# Centroid shift of the combined 4p–4d and 4d–4f arrays by configuration mixing

## Statement

A lower configuration $L$ is joined by electric dipole transitions to two upper configurations, 1 and 2. The Hamiltonian couples the two upper configurations through a block $V$. Compared with the case $V=0$, the strength-weighted mean transition energy of the combined array moves by

$$
\delta=\frac{2\,\mathrm{Re}\sum_\kappa \mathrm{Tr}\left(D_{1\kappa}VD_{2\kappa}^\dagger\right)}{S_1+S_2},\qquad S_i=\sum_\kappa\mathrm{Tr}\left(D_{i\kappa}D_{i\kappa}^\dagger\right). \tag{1}
$$

Here $D_{i\kappa}$ is the dipole block whose rows are the states of $L$ and whose columns are the states of configuration $i$, and $\kappa=x,y,z$. For one lower state, two upper states, one dipole component and real quantities this becomes

$$
\delta=\frac{2Vd_1d_2}{d_1^2+d_2^2}. \tag{2}
$$

For $L=4p^6\,4d^N$, configuration 1 $=4p^5\,4d^{N+1}$ and configuration 2 $=4p^6\,4d^{N-1}\,4f$, with $1\le N\le 9$, the traces can be evaluated in closed form:

$$
\delta=\frac{K\rho\sigma}{\dfrac{18\rho^2}{N}+\dfrac{27\sigma^2}{10-N}},\qquad K=\frac{28}{5}R^1-\frac{24}{35}R^3. \tag{3}
$$

With real reduced radial functions $u_p,u_d,u_f$ of the 4p, 4d and 4f shells, normalised as $\int u^2\,dr=1$, the radial quantities are

$$
\rho=\int u_p\,r\,u_d\,dr,\qquad \sigma=\int u_d\,r\,u_f\,dr,
$$

$$
R^k=\frac{e^2}{4\pi\varepsilon_0}\iint u_d(r_1)u_d(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,u_p(r_1)u_f(r_2)\,dr_1dr_2 .
$$

## Premises and conventions

1. The lower configuration is not mixed with others, and the upper space consists of configurations 1 and 2.
2. The strength of a transition is $\sum_\kappa|\langle l|X_\kappa|u\rangle|^2$ with $X_\kappa=\sum_i x_{i\kappa}$, the sum of the electron coordinates. It contains no factor of the transition energy. All lower states count equally.
3. The diagonal blocks $H_1$, $H_2$, the lower Hamiltonian $H_L$ and the dipole blocks are the same with and without $V$.
4. For (3), all configurations use one orthonormal set of orbitals, the radial functions do not depend on spin or on $j$, and $V$ is the Coulomb repulsion. The shells below 4p stay closed.

## Proof of the trace formula

Write the upper Hamiltonian and the dipole matrix in blocks:

$$
H=\begin{pmatrix}H_1&V\\V^\dagger&H_2\end{pmatrix},\qquad D_\kappa=(D_{1\kappa}\;\;D_{2\kappa}).
$$

Let the unitary matrices $U$ and $W$ diagonalise $H$ and $H_L$, so that $H=UEU^\dagger$ and $H_L=W\epsilon W^\dagger$. Between eigenstates the dipole matrix is $D'_\kappa=W^\dagger D_\kappa U$. The upper energies enter the weighted sum as

$$
\sum_{\kappa,l,u}|D'_{\kappa,lu}|^2E_u=\sum_\kappa\mathrm{Tr}(D'_\kappa ED_\kappa'^\dagger)=\sum_\kappa\mathrm{Tr}(D_\kappa HD_\kappa^\dagger),
$$

because $W$ cancels under the trace. In the same way the lower energies contribute $\sum_\kappa\mathrm{Tr}(D_\kappa^\dagger H_LD_\kappa)$, and the total strength is $\sum_\kappa\mathrm{Tr}(D_\kappa D_\kappa^\dagger)=S_1+S_2$. The mean transition energy is therefore

$$
\bar E=\frac{\sum_\kappa\left[\mathrm{Tr}(D_\kappa HD_\kappa^\dagger)-\mathrm{Tr}(D_\kappa^\dagger H_LD_\kappa)\right]}{S_1+S_2}.
$$

The second trace and the denominator do not contain $V$. Multiplying out the blocks of the first trace gives

$$
\mathrm{Tr}(D_\kappa HD_\kappa^\dagger)=\mathrm{Tr}(D_{1\kappa}H_1D_{1\kappa}^\dagger)+\mathrm{Tr}(D_{2\kappa}H_2D_{2\kappa}^\dagger)+\mathrm{Tr}(D_{1\kappa}VD_{2\kappa}^\dagger)+\mathrm{Tr}(D_{2\kappa}V^\dagger D_{1\kappa}^\dagger).
$$

The last two terms are complex conjugates of each other, so their sum is twice the real part of either. Subtracting the value at $V=0$ proves (1). No expansion in $V$ was made, and the separation of the two upper configurations has dropped out.

With blocks of size one, (1) is (2). Reversing the sign of upper state 2 reverses both $V$ and $d_2$, so the shift does not depend on this choice of phase.

## Reduction of the trace for the 4p–4d and 4d–4f arrays

Let $p,d,f$ label spin-orbitals, and let the same letters denote their annihilation operators. Set $T=\sum_\kappa\mathrm{Tr}(D_{1\kappa}VD_{2\kappa}^\dagger)$. Read from right to left, the three factors act as follows.

- $D_{2\kappa}^\dagger$ lifts a 4d electron to 4f: $\sum\langle f'|x_\kappa|d_3\rangle f'^\dagger d_3$.
- $V$ turns a 4p and a 4f electron into two 4d electrons: $\sum\langle d_1d_2|g|pf\rangle d_1^\dagger d_2^\dagger fp$, where $g=e^2/(4\pi\varepsilon_0r_{12})$. The factor $\frac12$ of the pair interaction is cancelled by the two equal orderings of $p$ and $f$.
- $D_{1\kappa}$ returns a 4d electron to 4p: $\sum\langle p'|x_\kappa|d_4\rangle p'^\dagger d_4$.

In $L$ the 4p shell is full and the 4f shell is empty. Exchanging $p$ with $f'^\dagger$ gives one minus sign, and moving $p$ to the left past $d_2^\dagger$, $d_1^\dagger$ and $d_4$ gives three more. The signs cancel, and

$$
p'^\dagger d_4d_1^\dagger d_2^\dagger fpf'^\dagger d_3\;\to\;\delta_{pp'}\delta_{ff'}\,d_4d_1^\dagger d_2^\dagger d_3 .
$$

The trace over $4d^N$ needs $d_3$ occupied and $d_4$ empty. The other $N-1$ electrons are distributed over the remaining 8 spin-orbitals, hence

$$
\mathrm{Tr}(d_4d_1^\dagger d_2^\dagger d_3)=\binom{8}{N-1}\left(\delta_{14}\delta_{23}-\delta_{13}\delta_{24}\right).
$$

This also holds for $d_3=d_4$, where both sides vanish. With $d=d_3$ and $d'=d_4$,

$$
T=\binom{8}{N-1}\sum_\kappa\sum_{p,f,d,d'}\langle p|x_\kappa|d'\rangle\left[\langle d'd|g|pf\rangle-\langle dd'|g|pf\rangle\right]\langle f|x_\kappa|d\rangle. \tag{4}
$$

## Angular sums

**Dipole strengths.** Let $n_\kappa=x_\kappa/r$, and let $n_\kappa^{ll'}$ be its block between the spatial angular functions of $l$ and $l'$. Let $t_{l,l+1}$ be the sum of $|\langle lm|n_\kappa|l+1,m'\rangle|^2$ over $m$, $m'$ and $\kappa$. Since $\sum_\kappa n_\kappa^2=1$ and $n_\kappa$ connects $l$ to $l\pm1$,

$$
t_{l,l+1}+t_{l-1,l}=2l+1 .
$$

Starting from $t_{01}=1$, this gives $t_{12}=2$ for p–d and $t_{23}=3$ for d–f.

**Direct term.** Expand $g$ in Legendre polynomials $P_k$ of the angle between the two electrons. In the first term of (4), the sum over $p$ and $d'$ is a trace of a rank-1 operator with a rank-$k$ operator. Rotational invariance leaves $k=1$, for which $P_1=\sum_{\kappa'}n_{\kappa'}(1)n_{\kappa'}(2)$. It also gives

$$
\mathrm{Tr}(n_\kappa^{pd}n_{\kappa'}^{dp})=\tfrac23\delta_{\kappa\kappa'},\qquad \mathrm{Tr}(n_\kappa^{fd}n_{\kappa'}^{df})=\delta_{\kappa\kappa'} .
$$

The sum over $\kappa,\kappa'$ is 2. The two independent spin sums give a factor 4, so the direct term is $8R^1\rho\sigma$.

**Exchange term.** Here all four orbitals carry the same spin, which gives a factor 2. The term is $-2\rho\sigma\sum_kR^kX_k$, where $X_k$ is the spatial angular sum belonging to $P_k$. Angular momentum and parity allow $k=1,3$ between p and d, and $k=1,3,5$ between d and f. Both conditions together leave $k=1$ and $k=3$.

For $k=1$,

$$
X_1=\sum_{\kappa\kappa'}\mathrm{Tr}\left(n_\kappa^{pd}n_{\kappa'}^{df}n_\kappa^{fd}n_{\kappa'}^{dp}\right).
$$

Two steps from p to f must pass through d. The product $n_\kappa^{fd}n_{\kappa'}^{dp}$ is thus the full p-to-f block of $n_\kappa n_{\kappa'}$. These are commuting functions of the angles, so $\kappa$ and $\kappa'$ may be exchanged in this product:

$$
X_1=\sum_\kappa\mathrm{Tr}\left(n_\kappa^{pd}\left[\sum_{\kappa'}n_{\kappa'}^{df}n_{\kappa'}^{fd}\right]n_\kappa^{dp}\right).
$$

By Schur's lemma the bracket is a multiple of the unit matrix on the five d functions. Its trace is $t_{23}=3$, so it equals $\frac35$. With $t_{12}=2$, $X_1=\frac65$.

For $k=3$, use the closure relation $\sum_k(2k+1)P_k(\mathbf a\cdot\mathbf b)=4\pi\delta(\mathbf a,\mathbf b)$ on the unit sphere. It sets the two electron directions equal to one direction $\mathbf b$:

$$
3X_1+7X_3=4\pi\int d\Omega_b\sum_\kappa F_\kappa(\mathbf b)G_\kappa(\mathbf b),
$$

$$
F_\kappa=\sum_{m,m'}Y_{1m}(\mathbf b)\langle1m|n_\kappa|2m'\rangle Y_{2m'}^*(\mathbf b),\qquad G_\kappa=\sum_{m,m'}Y_{3m}(\mathbf b)\langle3m|n_\kappa|2m'\rangle Y_{2m'}^*(\mathbf b).
$$

Both are vectors built from $\mathbf b$ alone by rotationally covariant, parity-conserving sums, so they are proportional to $b_\kappa$. Their factors follow at $\mathbf b=\hat z$, where $Y_{lm}=\delta_{m0}\sqrt{(2l+1)/4\pi}$. The Legendre recursion gives $\langle10|\cos\theta|20\rangle=2/\sqrt{15}$ and $\langle30|\cos\theta|20\rangle=3/\sqrt{35}$. Hence $F_\kappa=2b_\kappa/4\pi$ and $G_\kappa=3b_\kappa/4\pi$, and the right-hand side is 6. Therefore

$$
X_3=\frac17\left(6-\frac{18}{5}\right)=\frac{12}{35}.
$$

**Sum.** Direct and exchange terms together give

$$
T=\binom{8}{N-1}\rho\sigma\left[8R^1-2\left(\frac65R^1+\frac{12}{35}R^3\right)\right]=\binom{8}{N-1}K\rho\sigma. \tag{5}
$$

## Total strengths and final formula

A 4p–4d transition needs one chosen 4d spin-orbital empty, which holds for $\binom9N$ states of $4d^N$. A 4d–4f transition needs one chosen 4d spin-orbital occupied, which holds for $\binom9{N-1}$ states. The one-electron strengths, with spin, are $2t_{12}\rho^2=4\rho^2$ and $2t_{23}\sigma^2=6\sigma^2$. Thus

$$
S_1=4\binom9N\rho^2,\qquad S_2=6\binom9{N-1}\sigma^2. \tag{6}
$$

The binomial coefficients obey

$$
\binom9N=\frac9N\binom8{N-1},\qquad\binom9{N-1}=\frac9{10-N}\binom8{N-1}.
$$

Inserting (5) and (6) in $\delta=2T/(S_1+S_2)$ cancels $\binom8{N-1}$ and, after division by 2, leaves (3).

Reversing the sign of any radial function leaves $\rho\sigma R^k$ unchanged, so (3) is independent of radial phases. The shift is upward when $\rho\sigma K>0$ and downward when $\rho\sigma K<0$.

The many-state result also has the form (2), with $d_1=\sqrt{S_1}$, $d_2=\sqrt{S_2}$ and the effective coupling $V_{\mathrm{eff}}=T/\sqrt{S_1S_2}$.

## Numerical illustration: Te¹³⁺

Take $4p^6\,4d^3$ as the lower configuration of Te¹³⁺, so that $N=3$ and the upper pair is $4p^5\,4d^4$ and $4p^6\,4d^2\,4f$. The radial quantities are assumed model parameters: $\rho=$ 0.5 Å, $\sigma=$ 0.45 Å, $R^1=$ 12 eV and $R^3=$ 8 eV.

| Quantity | Value |
|---|---|
| $K$ | 61.7 eV |
| $S_1$ | 84 Å² |
| $S_2$ | 43.7 Å² |
| $T$ | 389 eV Å² |
| $V_{\mathrm{eff}}$ | 6.41 eV |

Equation (3) then gives

$$
\delta=\frac{K\rho\sigma}{6\rho^2+\frac{27}{7}\sigma^2},
$$

which is 6.09 eV. In this model, mixing moves the strength-weighted mean of the combined array to higher transition energy by that amount.

The radial integral $\sigma$ is varied in the plot of $\delta$ for $N=3$ and $N=7$, with $\rho=$ 0.5 Å, $R^1=$ 12 eV and $R^3=$ 8 eV held fixed. Both curves rise from zero to the same maximum, $V_{\mathrm{eff}}=$ 6.41 eV, and then fall as the 4d–4f array takes over the strength. The maximum lies where $S_1=S_2$, which for $N=7$ happens at a smaller $\sigma$ than for $N=3$.

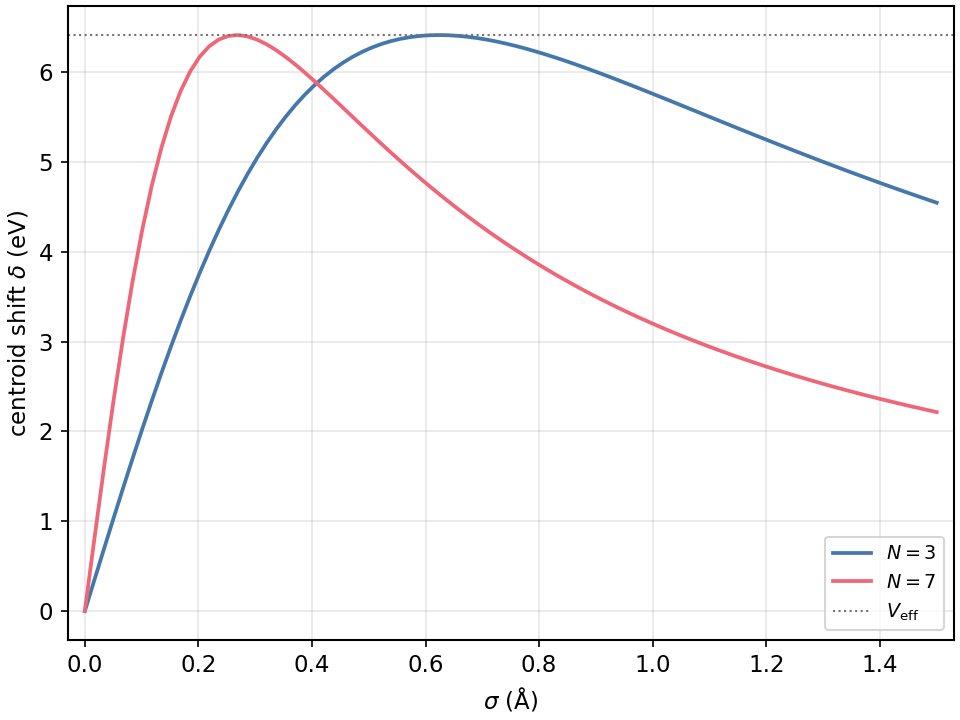

